# Reading a polaron's cyclotron mass from its energy shift

Cyclotron resonance is a standard way to weigh a conduction electron. In a polar semiconductor, though, the measured mass belongs to the electron together with the lattice distortion it carries. To recover the band mass $m$, which a rigid-lattice band calculation gives, one has to know how much the phonons add.

The energy shift $\Delta$ caused by the phonons contains the answer. Here it is calculated in lowest-order perturbation theory for a parabolic band with gallium-arsenide-like parameters, coupled to longitudinal optical phonons of a single energy.

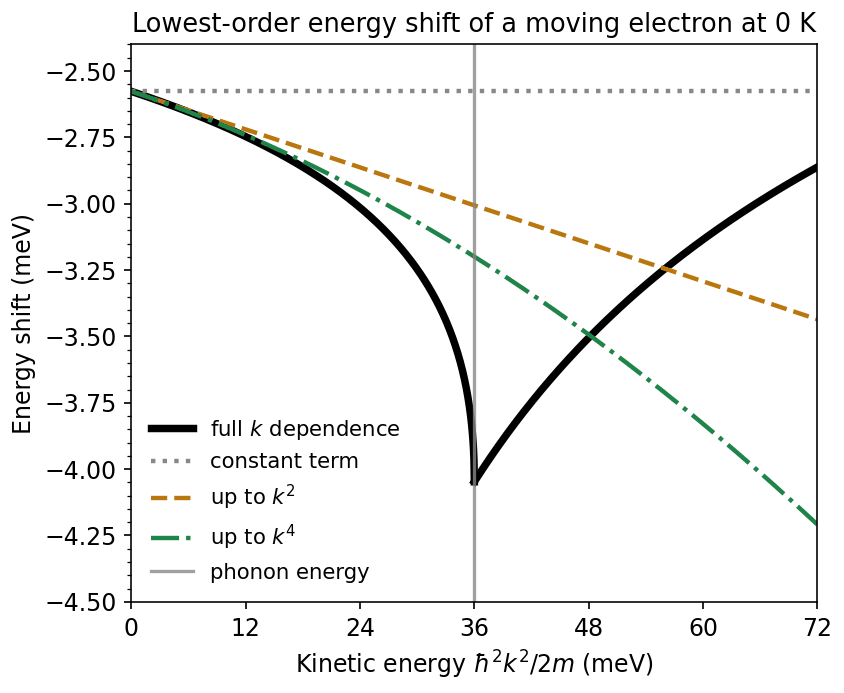

The dotted line alone would leave the mass unchanged: a constant shift moves the whole band and alters no velocity. What matters is slope. With kinetic energy $T=\hbar^2k^2/2m$, where $k$ is the wavevector, the total energy is $E=T+\Delta$. In a weak magnetic field the cyclotron mass is therefore

$$m_c=\frac{\hbar^2k}{dE/dk}=\frac{m}{1+s},\qquad s=\frac{d\Delta}{dT}.$$

Both axes are in meV, so $s$ is a pure number that can be read with a ruler.

**At the band bottom.** The orange dashed line has the initial slope of the black curve. It falls from about −2.58 meV at the left edge to −3.44 meV at the right, so $s\approx-0.86/72=-0.012$. The phonons make a slow electron about 1.2 percent heavier. A measured mass has to be reduced by that much before it is compared with a rigid-lattice calculation.

**At 24 meV.** Now take the black curve. Read its height at 18 and at 30 meV, divide the difference by 12 meV, and put the result into the formula. This gives the mass increase over $m$ for an electron with two thirds of the phonon energy. Subtract the 1.2 percent already present at the bottom, and what remains is the phonons' part in the rise of mass with energy.

Should a measured rise then be credited to phonons? Compare that remainder with another effect, absent from this figure: the real band is not exactly parabolic. In a simple two-band model with gap $E_g\approx1420$ meV, the mass grows from its value at the bottom by the fraction $2E/E_g$, which is $48/1420$, or about 3.4 percent, at 24 meV. That is more than the phonons add over the same range. A heavier mass at higher energy is thus no proof of phonon dressing by itself; the band's own shape has to be accounted for first.

**Where to stop.** Follow the black curve towards the grey vertical line from the left. Its slope steepens without limit, so the formula would first give an infinite mass and then a negative one. That marks the failure of lowest-order theory close to the threshold, even though the coupling is weak. Beyond the line the electron can emit a real phonon, and its state has a finite lifetime even at 0 K. The ruler is best kept well to the left.